# Murphy yield of a SiC Schottky diode

**Lecturer:** Here is the problem.

> A model SiC Schottky diode has area $A=$ 0.25 cm² and fails if it contains at least one fatal defect. The density $D$ of fatal defects is constant across a diode but varies from diode to diode, with mean $D_0=$ 1 cm⁻². At a given $D$, the number of fatal defects in a diode is Poisson distributed with mean $AD$. Take two distributions of $D$ on $(0,2D_0)$: uniform, and a symmetric triangle peaking at $D_0$.
>
> (a) Find the yield $Y$, the probability that a diode has no fatal defect, and the expected number of good diodes among 400.
>
> (b) Find the yield of a diode of area $4A$, if $D$ is constant across it too and has the same distribution.

**Student:** Part (a) looks short. The mean density is given, so $Y=e^{-AD_0}$.

**Lecturer:** That is the yield if every diode has density $D_0$. Here $e^{-AD}$ is the yield at one density, and it has to be averaged with the probability density $f(D)$:

$$Y=\int_0^{2D_0} f(D)\,e^{-AD}\,dD .$$

**Student:** High and low densities balance around $D_0$. Why doesn't the average give the same thing?

**Lecturer:** Because the exponential is curved. For every real $t$, $e^{-t}\ge 1-t$, with equality at $t=0$ alone. Put $t=A(D-D_0)$ and average. The mean of $t$ is zero, so the mean of $e^{-A(D-D_0)}$ exceeds 1 whenever $D$ varies. Hence $Y>e^{-AD_0}$.

**Student:** Then show me the uniform case.

**Lecturer:** There $f=1/(2D_0)$, which has the unit cm², so $f\,dD$ is a pure number. With $m=AD_0$,

$$Y_\text{u}=\frac{1}{2D_0}\int_0^{2D_0}e^{-AD}\,dD=\frac{1-e^{-2m}}{2m}.$$

**Student:** And the triangle has a kink, so I need two integrals.

**Lecturer:** Symmetry reduces them to one. Write $D=D_0(1+s)$ with $-1<s<1$. The triangle has height $1/D_0$, so $f\,dD=(1-|s|)\,ds$. Pairing $s$ with $-s$ gives

$$Y_\text{t}=2e^{-m}\int_0^1(1-s)\cosh(ms)\,ds .$$

Integrate by parts. The boundary term $(1-s)\sinh(ms)/m$ vanishes at both ends, which leaves

$$Y_\text{t}=\frac{2e^{-m}}{m}\int_0^1\sinh(ms)\,ds=\frac{2e^{-m}(\cosh m-1)}{m^2}.$$

Since $2e^{-m}\cosh m=1+e^{-2m}$, the numerator is $1-2e^{-m}+e^{-2m}$, a perfect square:

$$Y_\text{t}=\left(\frac{1-e^{-m}}{m}\right)^2 .$$

**Student:** Both distributions have the same mean and the same range. I still don't see why one should yield more.

**Lecturer:** Divide the results, using $1-e^{-2m}=(1-e^{-m})(1+e^{-m})$:

$$\frac{Y_\text{t}}{Y_\text{u}}=\frac{2}{m}\,\frac{1-e^{-m}}{1+e^{-m}}=\frac{\tanh(m/2)}{m/2}<1\qquad(m>0).$$

The uniform distribution puts more weight far from $D_0$: its variance is $D_0^2/3$, against $D_0^2/6$ for the triangle. To second order in $m$, the average of $e^{-A(D-D_0)}$ is $1+\tfrac12A^2\,\mathrm{Var}(D)$. That is $1+m^2/6$ for the uniform case and $1+m^2/12$ for the triangle.

**Student:** Fine. Now the numbers, with units.

**Lecturer:** The exponent is

$$m=AD_0=(0.25\ \text{cm}^2)(1\ \text{cm}^{-2})=0.250,$$

a pure number. Then

$$Y_\text{u}=\frac{1-e^{-2m}}{2m}=0.7869,\qquad Y_\text{t}=\left(\frac{1-e^{-m}}{m}\right)^2=0.7829.$$

**Student:** To get the number of good diodes you multiply by 400. But neighbouring diodes may share a high density, so they aren't independent.

**Lecturer:** The expected number doesn't need independence. It is the sum of the individual probabilities, $NY$, with $N=$ 400. This gives 314.8 good diodes for the uniform distribution and 313.1 for the triangle. Correlation can change the scatter about these means, but not the means.

**Student:** For part (b), I treat the large diode as four small ones that must all work. So its yield is $Y^4$.

**Lecturer:** That step does need independence, and the four quarters share one $D$. Let $X=e^{-AD}$. The large diode has yield $\langle X^4\rangle$, while you propose $\langle X\rangle^4$. Since $x^4$ is convex and $X$ varies, Jensen's inequality gives $\langle X^4\rangle>\langle X\rangle^4$. The correct step is to replace $m$ by $4m$ in the formulas, for an area of 1 cm²:

| Distribution of $D$ | $Y(A)$ | $Y(4A)$ | $[Y(A)]^4$ |
|---|---|---|---|
| uniform | 0.7869 | 0.4323 | 0.3835 |
| triangular | 0.7829 | 0.3996 | 0.3756 |
| every diode at $D_0$ | 0.7788 | 0.3679 | 0.3679 |

**Student:** So my fourth power works in the last row, where the density doesn't vary.

**Lecturer:** Yes. There $e^{-4m}=(e^{-m})^4$. In the other two rows a shared density makes the quarters tend to succeed or fail together, and the large diode yields more than the fourth power predicts.

How does the yield fall as the diode grows, if $D$ stays constant across it? The plot shows $Y$ on a logarithmic scale against the diode area for the three cases of the table, with $D_0$ fixed at 1 cm⁻². Only the case with every diode at $D_0$ gives a straight line; the other two curves bend away above it, the uniform one most.

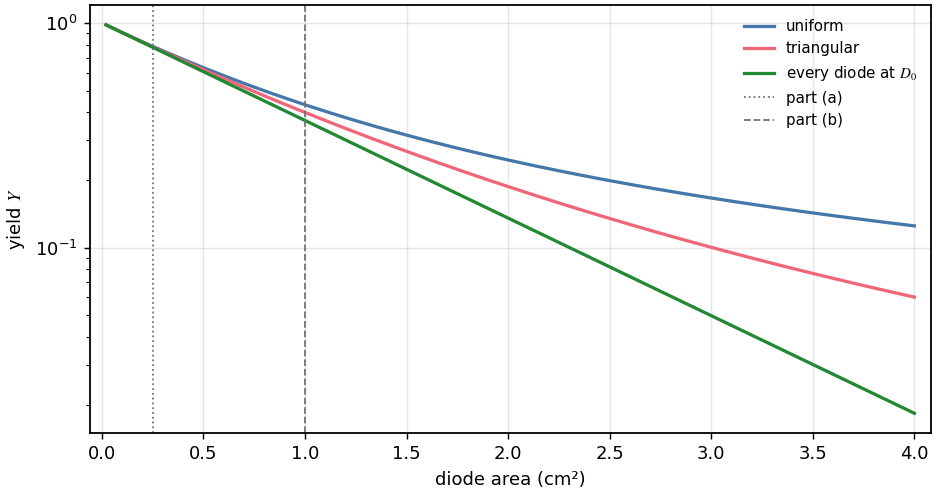

